# Pore radius and film thickness from one nitrogen emptying step

## Problem

A porous silica film for use between interconnect lines has open, straight, cylindrical mesopores of one radius $r$. It is filled with nitrogen at 77 K, and the relative pressure $x=p/p_0$ is then lowered, where $p_0$ is the saturation pressure. At one value of $x$ the pores empty, except for an adsorbed film of thickness $t$ on their walls. The uptake $w$ is the volume of adsorbed nitrogen, counted as liquid, per volume of the dielectric.

The readings below were made for this exercise and rounded as data are. The standard uncertainties include the rounding, and the three errors are independent.

| Reading | Value | Standard uncertainty |
|---|---|---|
| Relative pressure at emptying, $x$ | 0.37 | 0.01 |
| Uptake just before emptying, $w_1$ | 0.362 | 0.004 |
| Uptake just after emptying, $w_2$ | 0.203 | 0.004 |

The model liquid has an assumed surface tension $\gamma$ = 0.009 N/m and an assumed molar volume $V_m$ = 35 cm³/mol. It wets its own adsorbed film completely, so the contact angle is $\theta=0$.

1. Derive the condition for emptying. (6 marks)
2. Express $r$ and $t$ through the readings. (4 marks)
3. Evaluate $r$ and $t$. (3 marks)
4. Derive the standard errors of $r$ and $t$ and their correlation. (7 marks)
5. Decide which reading to improve for each parameter, and find the effect of errors shared by the readings or contained in $\gamma$. (5 marks)

## Solution

### 1. Condition for emptying

**Premises.** The vapour is ideal, the liquid is incompressible, and $\gamma$ does not depend on curvature. The film has the same thickness $t$ in the filled and the emptied stretch of a pore at the emptying pressure, so its own contribution cancels. The liquid that leaves is a core of radius

$$r_c=r-t .$$

With $u=\ln(1/x)$, the chemical potential set by the vapour is

$$\mu=\mu_0+RT\ln x=\mu_0-RTu ,$$

where $\mu_0$ is its value at saturation. For an incompressible liquid $d\mu=V_m\,dp_L$, so the pressure in the core is

$$p_L=p_0-\frac{RTu}{V_m}.$$

At fixed temperature and chemical potential, a spontaneous change lowers the grand potential $\Omega$. A bulk phase contributes minus its pressure times its volume. Let the meniscus recede by $dz$ from the open end without changing shape. Liquid in the volume $\pi r_c^2\,dz$ is replaced by vapour, and the area $2\pi r_c\,dz$ of the film is exposed. By Young's equation, the film–vapour tension exceeds the film–core tension by $\gamma\cos\theta$. Hence

$$\frac{d\Omega}{dz}=\pi r_c^2\,(p_L-p)+2\pi r_c\gamma\cos\theta .$$

The pressure difference is

$$p_L-p=-\frac{RTu}{V_m}+p_0(1-x).$$

The second term, divided by the magnitude of the first, is

$$\frac{p_0V_m}{RT}\,\frac{1-x}{u}.$$

For $0<x<1$,

$$u=\int_x^1\frac{ds}{s}>\int_x^1 ds=1-x ,$$

so this ratio is smaller than $V_m/(RT/p_0)$, the molar volume of the liquid divided by that of the saturated vapour. A further premise is that this quotient is much smaller than 1, and the second term is dropped. Then

$$\frac{d\Omega}{dz}=\pi r_c^2\left(\frac{2\gamma\cos\theta}{r_c}-\frac{RTu}{V_m}\right).$$

As $x$ falls, $u$ rises. The bracket changes from positive to negative, and the meniscus starts to recede, when

$$r_c=\frac{2\gamma V_m\cos\theta}{RT\ln(1/x)} .$$

The pore radius is therefore

$$\boxed{\,r=t+\frac{2\gamma V_m\cos\theta}{RT\ln(1/x)}\,}$$

with $t$ taken at the emptying pressure. This is one equation for two unknowns; the uptakes supply the second.

*Marks: pressure in the core 2, balance of $\Omega$ 3, film added to the core radius 1.*

### 2. Inversion

**Premises.** The adsorbed film has the molar volume of the liquid, and all uptake is inside the pores. Let $N$ be the pore length per volume of the dielectric. Before emptying the whole cross-section is filled; afterwards a ring remains:

$$w_1=N\pi r^2,\qquad w_2=N\pi\left(r^2-r_c^2\right).$$

Division eliminates $N$:

$$\frac{w_2}{w_1}=1-\left(\frac{r_c}{r}\right)^2 .$$

Define

$$q=\frac{r_c}{r}=\sqrt{1-\frac{w_2}{w_1}} .$$

With $\theta=0$ the two parameters follow as

$$r=\frac{r_c}{q},\qquad t=r-r_c=r_c\,\frac{1-q}{q},\qquad r_c=\frac{2\gamma V_m}{RTu}.$$

The pressure fixes the size of the core, and the uptake ratio fixes the share of the radius taken by the film. No law for $t$ as a function of pressure is needed.

*Marks: ring geometry 2, solution for both unknowns 2.*

### 3. Values

| Quantity | Value |
|---|---|
| $u=\ln(1/x)$ | 0.994 |
| Core radius $r_c$ | 0.990 nm |
| Ratio $q=r_c/r$ | 0.663 |
| Pore radius $r$ | 1.49 nm |
| Film thickness $t$ | 0.504 nm |
| Pore diameter $2r$ | 2.99 nm |

Taking the core radius for the pore radius would give a value too small by the fraction $t/r=1-q$, here 33.7 %.

*Marks: core radius 1, pore radius 1, film thickness 1.*

### 4. Propagation of errors

The errors are treated to first order. Since $du=-dx/x$, the relative error of the core radius is

$$a=\frac{dr_c}{r_c}=-\frac{du}{u}=\frac{dx}{x\ln(1/x)} .$$

From $\ln q=\tfrac12\ln(w_1-w_2)-\tfrac12\ln w_1$, the uptakes contribute

$$b=-\frac{dq}{q}=\frac{dw_2-(w_2/w_1)\,dw_1}{2(w_1-w_2)} .$$

Because $r=r_c/q$ and $t=r-r_c$,

$$dr=r\,(a+b),\qquad dt=r\,(a+b)-r_c\,a=t\,a+r\,b .$$

The readings are independent, so $a$ and $b$ are independent, with standard deviations

$$s_a=\frac{\sigma_x}{x\ln(1/x)},\qquad
s_b=\frac{\sqrt{\sigma_2^2+(w_2/w_1)^2\sigma_1^2}}{2(w_1-w_2)} .$$

The variances and the covariance are

$$\sigma_r^2=r^2\left(s_a^2+s_b^2\right),\qquad
\sigma_t^2=t^2s_a^2+r^2s_b^2,$$

$$\operatorname{cov}(r,t)=r\,t\,s_a^2+r^2s_b^2 .$$

Insertion gives $s_a$ = 2.72 % and $s_b$ = 1.44 %, and from these

- $r$ = (1.49 ± 0.05) nm,
- $t$ = (0.50 ± 0.03) nm,
- correlation coefficient $\operatorname{cov}(r,t)/(\sigma_r\sigma_t)$ = 0.87.

The film correction $t$ is larger than the standard error of $r$, so the data distinguish the pore radius from the core radius.

**Use of the correlation.** For the difference $r-t$ the terms in $s_b$ cancel:

$$\sigma_r^2+\sigma_t^2-2\operatorname{cov}(r,t)=(r-t)^2s_a^2=r_c^2s_a^2 .$$

The standard error of the core radius is thus 0.027 nm. Leaving out the covariance would give 0.053 nm, which is too large.

**Check of the first-order step.** With the uptakes fixed, the formula for $r$ is evaluated at $x-\sigma_x$ and $x+\sigma_x$. It gives 1.453 nm and 1.535 nm. Half their difference is 0.0406 nm, and the first-order value $r s_a$ is 0.0406 nm.

*Marks: $a$ 1, $b$ 2, variances and covariance 3, values 1.*

### 5. Which reading to improve, and shared errors

**Independent errors.** Halving $\sigma_x$, or halving both $\sigma_1$ and $\sigma_2$, changes the standard errors as follows.

| Change | $\sigma_r$ / nm | $\sigma_t$ / nm |
|---|---|---|
| None | 0.0460 | 0.0255 |
| $\sigma_x$ halved | 0.0296 | 0.0226 |
| $\sigma_1$ and $\sigma_2$ halved | 0.0420 | 0.0174 |

The pore radius gains more from a better pressure reading, and the film thickness gains more from better uptakes. The reason is in the formulas: the pressure error enters $r$ with the weight $r$ but enters $t$ with the smaller weight $t$, while the uptake error enters both with the weight $r$.

For each pair of uptake uncertainties, the curves of $\sigma_r$ and $\sigma_t$ start from the same value at $\sigma_x=0$, and $\sigma_r$ then rises faster. They are plotted against $\sigma_x$ for $\sigma_1=\sigma_2$ = 0.004 and for half that value, with $x$ = 0.37, $w_1$ = 0.362, $w_2$ = 0.203 and the temperature and liquid parameters held fixed. At the present $\sigma_x$ = 0.01, marked by the vertical line, halving the uptake uncertainties lowers $\sigma_t$ more than $\sigma_r$.

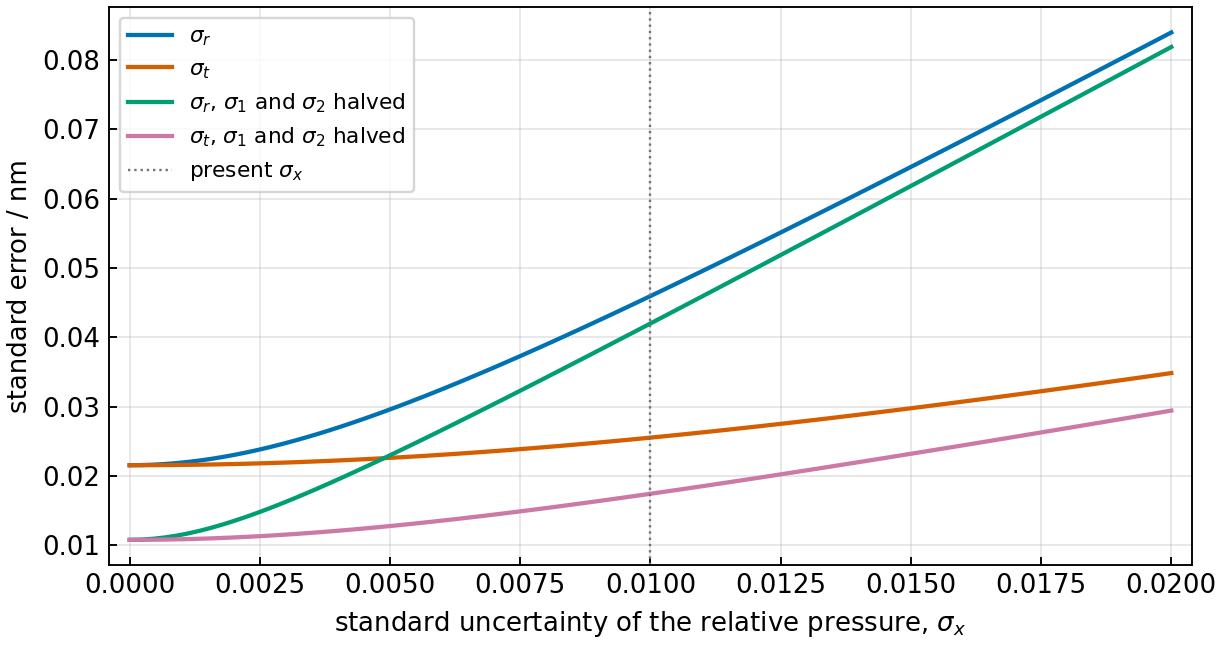

**Choice of pressure.** For a given $\sigma_x$, the factor $1/[x\ln(1/x)]$ sets the relative error of the core. The derivative of $x\ln(1/x)$ is $\ln(1/x)-1$, which vanishes at $x=1/e$. The second derivative, $-1/x$, is negative. The error factor therefore has its minimum, $e$ = 2.72, at this pressure. The present reading gives 2.72, so a pore of another size would not noticeably reduce this factor.

**Shared gain error.** If both uptakes are multiplied by the same factor, $w_2/w_1$ is unchanged. Neither $r$ nor $t$ shifts.

**Shared offset.** If the same amount $c$ is added to both uptakes, $w_1-w_2$ is unchanged and $w_1$ becomes $w_1+c$. The inferred radius becomes

$$r'=r\sqrt{1+\frac{c}{w_1}} .$$

The core radius does not depend on the uptakes, so $t$ shifts by the same length as $r$. For $c$ = 0.004 the shift is 0.0082 nm.

**Error in the surface tension.** At fixed readings, both $r$ and $t$ are proportional to $\gamma$. Raising the assumed $\gamma$ by 3 % raises $r$ by 0.045 nm and $t$ by 0.015 nm, and leaves $t/r$ unchanged. The standard errors in part 4 describe the readings and do not include this shift.

*Marks: comparison of readings 2, shared uptake errors 2, surface tension 1.*

**Answer.** Within the cylindrical-pore model and with the assumed liquid parameters, the pore diameter is (2.99 ± 0.09) nm, and the film left at the emptying pressure is (0.50 ± 0.03) nm thick.